# Limits and scaling of the additive surface-lifetime formula

Excess carriers in a wafer of thickness $W$ diffuse to its two surfaces with coefficient $D$ and recombine there with velocity $S$. The additive formula

$$\tau_a=\frac{W}{2S}+\frac{W^2}{\pi^2D} \tag{1}$$

approximates the surface lifetime $\tau_s$ of the slowest decay mode by the sum of a recombination time and a diffusion time. Its relative error is defined as $\varepsilon=\tau_a/\tau_s-1$, so that a positive $\varepsilon$ means an overestimate.

## 1. Premises

- The wafer fills $-W/2\le x\le W/2$ and is laterally uniform.
- It is n-type, quasi-neutral and at low injection. The excess hole density $p(x,t)$ diffuses with constant $D$, without drift or trapping.
- The bulk removes holes at the rate $p/\tau_b$ with constant $\tau_b$.
- Both surfaces have the same constant $S$, with $0<S<\infty$, and the hole flux into each is $Sp$.
- Generation stops at $t=0$.

The continuity equation and its boundary conditions are then

$$\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}-\frac{p}{\tau_b},\qquad \mp D\frac{\partial p}{\partial x}=Sp\quad\text{at }x=\pm\frac W2. \tag{2}$$

The numerical example is a model of an n-type silicon wafer with $W$ = 300 μm and $S$ = 1000 cm/s. It has an assumed hole diffusion coefficient $D$ = 12 cm²/s and an assumed bulk lifetime $\tau_b$ = 500 μs. The lifetimes and crossover values computed from these inputs belong to the model.

## 2. Dimensional analysis

> **Predict.** Equation (2) contains four parameters. On how many independent combinations can $\varepsilon$ depend?

The substitution $p=e^{-t/\tau_b}q$ removes the bulk term and leaves the boundary conditions unchanged. Bulk recombination therefore adds the same rate to every mode, and the slowest mode has the effective lifetime $\tau_{\rm eff}$ given by

$$\frac1{\tau_{\rm eff}}=\frac1{\tau_b}+\frac1{\tau_s}, \tag{3}$$

where $\tau_s$ does not depend on $\tau_b$.

The four quantities $\tau_s$, $W$, $S$ and $D$ involve two dimensions, length and time. By Buckingham's theorem they form two independent dimensionless groups. Define two times and their ratio:

$$t_S=\frac{W}{2S},\qquad t_D=\frac{W^2}{4D},\qquad B=\frac{t_D}{t_S}=\frac{SW}{2D}.$$

The groups can be taken as $\tau_s/t_D$ and $B$, so the first is a function of the second. Equation (1) has the same structure:

$$\frac{\tau_a}{t_D}=\frac1B+\frac4{\pi^2}. \tag{4}$$

The error thus depends on the single number $B$. Doubling $W$ and halving $S$ at fixed $D$ multiplies both $\tau_s$ and $\tau_a$ by four and leaves $\varepsilon$ unchanged. The six limits of the three parameters collapse into two: small $S$, small $W$ and large $D$ all mean small $B$, and their opposites mean large $B$.

## 3. The fundamental mode

Separating variables in (2) gives a regular Sturm–Liouville problem, whose modes form a complete set. The modes of $q$ are $\cos kx$ and $\sin kx$, each decaying at the rate $Dk^2$. With $z=kW/2$, the boundary conditions require $z\tan z=B$ for the even modes and $z\cot z=-B$ for the odd ones.

> **Predict.** Which of the two conditions has the smallest positive root, and between what limits does that root move?

On $0<z<\pi/2$ the product $z\cot z$ is positive, so no odd mode lies there. On the same interval $z\tan z$ rises steadily from zero to infinity, so there is one even root for each $B$. From here on $z$ denotes this root and $u=z^2$:

$$z\tan z=B,\qquad \tau_s=\frac{t_D}{u}=\frac{W^2}{4Dz^2}. \tag{5}$$

Divide (4) by $1/u$ and use $u/B=z\cot z$:

$$\varepsilon=z\cot z+\frac{4z^2}{\pi^2}-1. \tag{6}$$

Studying (6) on $0<z<\pi/2$ covers every positive $S$, $W$ and $D$.

Time has a crossover of its own. Odd modes average to zero over the thickness, and the next even root $z_1$ lies between $\pi$ and $3\pi/2$. Relative to the fundamental, every higher term of the averaged density therefore decays at least as fast as $e^{-t/t_1}$, where

$$t_1=\frac{t_D}{z_1^2-z^2}<\frac{W^2}{3\pi^2D}.$$

The inequality uses $z_1>\pi$ and $z<\pi/2$. The lifetime in (3) describes the tail that remains as these terms die away.

## 4. Small B: recombination at the surface limits the decay

> **Predict.** For a flat profile, a stock of $pW$ holes per unit area drains at the rate $2Sp$, which gives the time $W/(2S)$. Is the first correction to this time the second term of (1)?

Isolate the correction by defining

$$g=\frac{\tau_s-t_S}{t_D}=\frac1u-\frac1B=\frac{1-z\cot z}{u}. \tag{7}$$

The Taylor series $z\cot z=1-u/3-u^2/45+O(u^3)$ gives $g=1/3+u/45+O(u^2)$. Inserted in $u=Bz\cot z$, it also gives $u=B-B^2/3+O(B^3)$. Hence

$$\frac{\tau_s}{t_D}=\frac1B+\frac13+\frac B{45}+O(B^2), \tag{8}$$

and the first two terms in dimensional form are $W/(2S)+W^2/(12D)$.

The first correction has 12 in its denominator where (1) has $\pi^2$. It goes with a slight bending of the profile: the density at the surface is $\cos z=1-B/2+O(B^2)$ times that at the centre.

Equations (4) and (7) combine to $\varepsilon=u\,(4/\pi^2-g)$. Multiplying out the two series gives

$$\varepsilon=aB-\left(\frac a3+\frac1{45}\right)B^2+O(B^3),\qquad a=\frac4{\pi^2}-\frac13, \tag{9}$$

with $a$ = 0.0720. As $S\to0$ the absolute error $\tau_a-\tau_s$ tends to the constant $a\,t_D$. The relative error vanishes because $\tau_s$ diverges.

## 5. Large B: diffusion limits the decay

> **Predict.** For infinite $S$ the density vanishes at both faces, so $k=\pi/W$ and $\tau_s=W^2/(\pi^2D)$. Is the first correction at finite $S$ equal to $W/(2S)$?

Put $z=\pi/2-\delta$. The mode condition (5) becomes $B\tan\delta=\pi/2-\delta$, so $\delta$ is of order $1/B$. With $\tan\delta=\delta+O(\delta^3)$,

$$\delta=\frac{\pi}{2(B+1)}+O(B^{-3}),\qquad z=\frac\pi2\,\frac{B}{B+1}+O(B^{-3}).$$

It follows that

$$\frac{\tau_s}{t_D}=\frac4{\pi^2}\left(1+\frac1B\right)^2+O(B^{-3}). \tag{10}$$

To this order the dimensional form is

$$\tau_s\simeq\frac{(W+2D/S)^2}{\pi^2D}=\frac{W^2}{\pi^2D}+\frac{4W}{\pi^2S}+\frac{4D}{\pi^2S^2}.$$

The wafer decays as a slab with perfectly absorbing faces, each moved outward by the length $D/S$. The group $B$ is the ratio of the half-thickness to this length.

The first correction is $4W/(\pi^2S)$, which is smaller than $W/(2S)$ because $\pi^2>8$. Dividing (4) by (10) gives $(1+\pi^2/(4B))(1+1/B)^{-2}$, and expansion yields

$$\varepsilon=\frac bB-\left(\frac{\pi^2}2-3\right)\frac1{B^2}+O(B^{-3}),\qquad b=\frac{\pi^2}4-2, \tag{11}$$

with $b$ = 0.467. In each limit, then, the additive formula has the correct leading term and too large a first correction.

## 6. The sign of the error for every B

> **Predict.** The error is positive near both ends of the range. What property of $g$ would keep it positive in between?

Since $\varepsilon=u\,(4/\pi^2-g)$, it is enough that $g$ increase steadily towards $4/\pi^2$. The partial-fraction expansion of the cotangent, valid for $0<z<\pi$, is

$$z\cot z=1-2\sum_{m=1}^\infty\frac{u}{m^2\pi^2-u}.$$

Substitution in (7) gives

$$g=2\sum_{m=1}^\infty\frac1{m^2\pi^2-u}. \tag{12}$$

Every term increases with $u$ on $0<u<\pi^2/4$. The end values are $g=1/3$, from (8), and $g=4/\pi^2$, from (7) with $\cot(\pi/2)=0$. Therefore, for every finite positive $S$,

$$\frac W{2S}+\frac{W^2}{12D}<\tau_s<\frac W{2S}+\frac{W^2}{\pi^2D}. \tag{13}$$

The right-hand inequality says that the additive formula never underestimates $\tau_s$.

The left-hand side is itself a lifetime of the same wafer. Under steady uniform generation at the rate $G$, without bulk recombination, the profile

$$p=G\left[\frac{W^2/4-x^2}{2D}+\frac W{2S}\right]$$

satisfies $Dp''+G=0$ and the boundary conditions in (2). Its thickness average divided by $G$ is $W/(2S)+W^2/(12D)$. This steady-state lifetime falls short of $\tau_s$ by the fraction $u\,(g-1/3)$, which grows with $B$ towards $1-\pi^2/12$, or 17.8 percent.

## 7. The worst case

> **Predict.** The error rises as $aB$ and falls as $b/B$. Use these two asymptotes to estimate where it peaks. Will the height of their intersection be too high or too low?

The asymptotes meet at $B_c=\sqrt{b/a}$ = 2.549, at a height of $\sqrt{ab}$ = 18.3 percent. The second-order terms in (9) and (11) are both negative, so the error curve starts below its asymptote at each end.

To find the peak itself, insert the partial fractions in (6) and differentiate twice with respect to $u$:

$$\frac{d^2\varepsilon}{du^2}=-4\sum_{m=1}^\infty\frac{m^2\pi^2}{(m^2\pi^2-u)^3}<0.$$

The error is strictly concave in $u$ and vanishes at both ends, so it has a single maximum. Because $B$ increases with $u$, the maximum is also unique as a function of $B$. Setting the derivative of (6) to zero gives

$$\cot z-\frac{z}{\sin^2z}+\frac{8z}{\pi^2}=0. \tag{14}$$

The root is $z_*$ = 1.148. Equation (5) converts it to $B_*$ = 2.553, and (6) gives $\varepsilon_*$ = 5.065 percent. The intersection of the asymptotes locates the peak to within 1 percent but overstates its height more than threefold.

Under the premises of Section 1 the error bound is

$$1<\frac{\tau_a}{\tau_s}\le1+\varepsilon_*. \tag{15}$$

The largest excess is slightly above 5 percent. It is a pure number: changing $W$ or $D$ moves the worst value of $S$, which is $2DB_*/W$, and leaves the height of the peak unchanged.

The single maximum also means that any smaller tolerance is exceeded on one interval of $B$. Solving (6) for a tolerance of 1 percent gives the interval from $B$ = 0.153 to $B$ = 42.5. The leading terms of (9) and (11) estimate these ends as 0.139 and 46.7.

Compared with the smaller of its two asymptotes, $aB$ and $b/B$, the exact error (6) is lower throughout the logarithmic plot against $B$, which holds for any $W$, $S$ and $D$. The curves merge at both ends and are still close where they cross the tolerance of 1 percent. They part near the worst case $B_*$, where the asymptotes climb to 18.3 percent while the exact error rounds off at 5.065 percent.

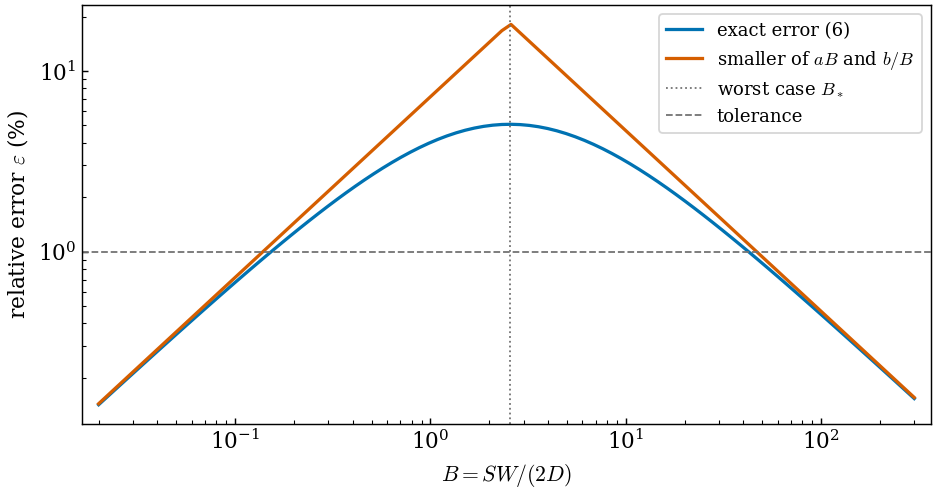

## 8. Scaling exponents and crossovers

> **Predict.** The lifetime scales as $W/S$ at small $B$ and as $W^2/D$ at large $B$. How many independent exponents are needed in between?

One suffices, because there is one control parameter. Define $\sigma=d\ln u/d\ln B$. From (5), $d\ln B/dz=1/z+2/\sin2z$, while $d\ln u/dz=2/z$. Their ratio is

$$\sigma=\frac{2}{1+2z/\sin2z}=\frac2{1+B+u/B}. \tag{16}$$

Logarithmic differentiation of $\tau_s=W^2/(4Du)$ then gives

$$\frac{\partial\ln\tau_s}{\partial\ln S}=-\sigma,\qquad\frac{\partial\ln\tau_s}{\partial\ln W}=2-\sigma,\qquad\frac{\partial\ln\tau_s}{\partial\ln D}=\sigma-1.$$

Since $2z/\sin2z$ increases from 1 to infinity, $\sigma$ falls steadily from 1 to 0. Expanding (16), and collecting (8) to (11), gives the two regimes with their leading corrections:

| Quantity | $B\ll1$ | $B\gg1$ |
|---|---|---|
| $\tau_s$ | $\frac{W}{2S}\left(1+\frac B3\right)$ | $\frac{W^2}{\pi^2D}\left(1+\frac2B\right)$ |
| Exponent of $S$ | $-1+B/3$ | $-2/B$ |
| Exponent of $W$ | $1+B/3$ | $2-2/B$ |
| Exponent of $D$ | $-B/3$ | $-1+2/B$ |
| $\varepsilon$ | $aB$ | $b/B$ |

The crossover between the regimes can be defined in two ways. The two terms of (1) are equal at $B_\times=\pi^2/4$ = 2.467. The exponents are halfway between their limits when $\sigma=1/2$, that is when $2z=3\sin2z$, which gives $B_{1/2}$ = 2.476.

The four numbers $B_\times$, $B_{1/2}$, $B_c$ and $B_*$ agree within 4 percent. The additive formula is thus at its worst where surface recombination and diffusion share control of the decay about equally.

## 9. Numbers for the model wafer

> **Predict.** The example has $t_S$ = 15 μs and $t_D$ = 18.75 μs. On which side of the crossover does it lie, and is its error near the peak?

The ratio is $B$ = 1.25, below the crossover. The root of (5) is $z$ = 0.9308, so $\tau_s$ = 21.64 μs. The additive formula adds a diffusion time of 7.60 μs to $t_S$ and gives $\tau_a$ = 22.60 μs. The error is 4.41 percent, more than four fifths of the maximum.

The lower bound in (13) is 21.25 μs. The three terms of (8) give 21.77 μs and the large-$B$ form (10) gives 24.62 μs, so the small-$B$ series is the closer of the two expansions here. The higher even modes fade relative to the fundamental with time constants no longer than $t_1$ = 1.66 μs.

Equation (16) gives $\sigma$ = 0.680. The local exponents of $S$, $W$ and $D$ are −0.680, 1.32 and −0.320, so neither limiting power law holds for this wafer.

Changing one parameter at a time, the crossover $B_\times$ is reached at

- $S=\pi^2D/(2W)$ = 1974 cm/s,
- $W=\pi^2D/(2S)$ = 592 μm,
- $D=2SW/\pi^2$ = 6.08 cm²/s.

At the given thickness the worst case lies at $S$ = 2043 cm/s. The error exceeds 1 percent between $S$ = 123 cm/s and $S$ = 3.40 × 10⁴ cm/s. A sweep of $S$ at fixed $W$ and $D$ shows both regimes:

| $S$ (cm/s) | $B$ | $\tau_s$ (μs) | $\tau_a$ (μs) | $\varepsilon$ (%) | Smaller of $aB$ and $b/B$ (%) |
|---|---|---|---|---|---|
| 10 | 0.0125 | 1506.3 | 1507.6 | 0.0892 | 0.0899 |
| 100 | 0.125 | 156.3 | 157.6 | 0.831 | 0.899 |
| 1000 | 1.25 | 21.64 | 22.60 | 4.41 | 8.99 |
| 10000 | 12.5 | 8.858 | 9.099 | 2.73 | 3.74 |
| 100000 | 125 | 7.721 | 7.749 | 0.362 | 0.374 |

## 10. The bulk lifetime as a second scale

Including $\tau_b$ adds one group, which can be taken as the surface share of the decay rate, $f=\tau_{\rm eff}/\tau_s=\tau_b/(\tau_b+\tau_s)$. The crossover is at $\tau_b=\tau_s$. Expanding (3) to first order gives $\tau_{\rm eff}\simeq\tau_s(1-\tau_s/\tau_b)$ for $\tau_b\gg\tau_s$ and $\tau_{\rm eff}\simeq\tau_b(1-\tau_b/\tau_s)$ for $\tau_b\ll\tau_s$.

> **Predict.** Does the bound (15) carry over to a predicted $\tau_{\rm eff}$? Does it carry over to a bulk lifetime extracted from a known $\tau_{\rm eff}$?

Replacing $\tau_s$ by $\tau_a=(1+\varepsilon)\tau_s$ in (3) gives a prediction $\tau_{{\rm eff},a}$ with

$$\frac{\tau_{{\rm eff},a}}{\tau_{\rm eff}}-1=\frac{f\varepsilon}{1+(1-f)\varepsilon}. \tag{17}$$

This lies between zero and $f\varepsilon$, so the bound carries over. The model has $\tau_{\rm eff}$ = 20.75 μs and $f$ = 0.959, and the error of the prediction is 4.22 percent.

Extraction involves a difference of rates, $1/\tau_{b,a}=1/\tau_{\rm eff}-1/\tau_a$. The part of the surface rate that (1) misses is then assigned to the bulk:

$$\frac{\tau_{b,a}}{\tau_b}=\left[1+\frac{\tau_b}{\tau_s}\,\frac{\varepsilon}{1+\varepsilon}\right]^{-1}. \tag{18}$$

At fixed $B$ this ratio tends to zero as $\tau_b/\tau_s$ grows, so the bound does not carry over. For the model, $\tau_{b,a}$ = 253 μs, about half the assumed bulk lifetime.

## 11. Solving for S

> **Predict.** Suppose that $\tau_s$, $W$ and $D$ are known and (1) is solved for the recombination velocity. The sensitivity $\sigma$ vanishes at large $B$. Does the error in the velocity diverge?

The extracted velocity is $S_a=W/[2(\tau_s-W^2/(\pi^2D))]$. Using (5), and then Euler's products for the sine and cosine,

$$\frac{S_a}{S}=\frac{z\cot z}{1-4u/\pi^2}=\prod_{m=1}^\infty\frac{1-u/[(m+\frac12)^2\pi^2]}{1-u/(m^2\pi^2)}. \tag{19}$$

The logarithmic derivative of each factor with respect to $u$ is $1/(m^2\pi^2-u)-1/((m+\frac12)^2\pi^2-u)$, which is positive. The ratio therefore increases with $B$.

Write it as $S/S_a=B\,(1/u-4/\pi^2)$ and insert (8) or (10). To first order, $S_a/S\simeq1+aB$ at small $B$ and $S_a/S\simeq(\pi^2/8)(1-1/(2B))$ at large $B$. Hence

$$1<\frac{S_a}{S}<\frac{\pi^2}8.$$

The error stays finite because $\varepsilon$ and $\sigma$ both fall as $1/B$. It has no peak at the crossover and approaches 23.4 percent as $B\to\infty$. For the model wafer, $S_a$ = 1068 cm/s, too high by 6.80 percent. Inverting (5) removes this error: compute $z=W/(2\sqrt{D\tau_s})$ and then $S=(2D/W)\,z\tan z$.

## 12. The premise of equal surfaces

> **Predict.** Let one face have no recombination and the other the velocity $S$. Does (15) survive if the mean velocity $S/2$ is used in (1)?

The density has zero slope at the inactive face, as an even mode has at the centre of a symmetric wafer. The fundamental mode is therefore that of a symmetric wafer of thickness $2W$. As $S\to\infty$ its lifetime tends to $4W^2/(\pi^2D)$, whereas (1) with the mean velocity tends to one quarter of that value. The bound fails for this use of the formula.

Applying (1) to the doubled wafer restores the premise of equal surfaces. The result $W/S+4W^2/(\pi^2D)$ never underestimates the lifetime of the one-sided wafer and exceeds it by at most 5.065 percent, with the worst case at $SW/D=B_*$.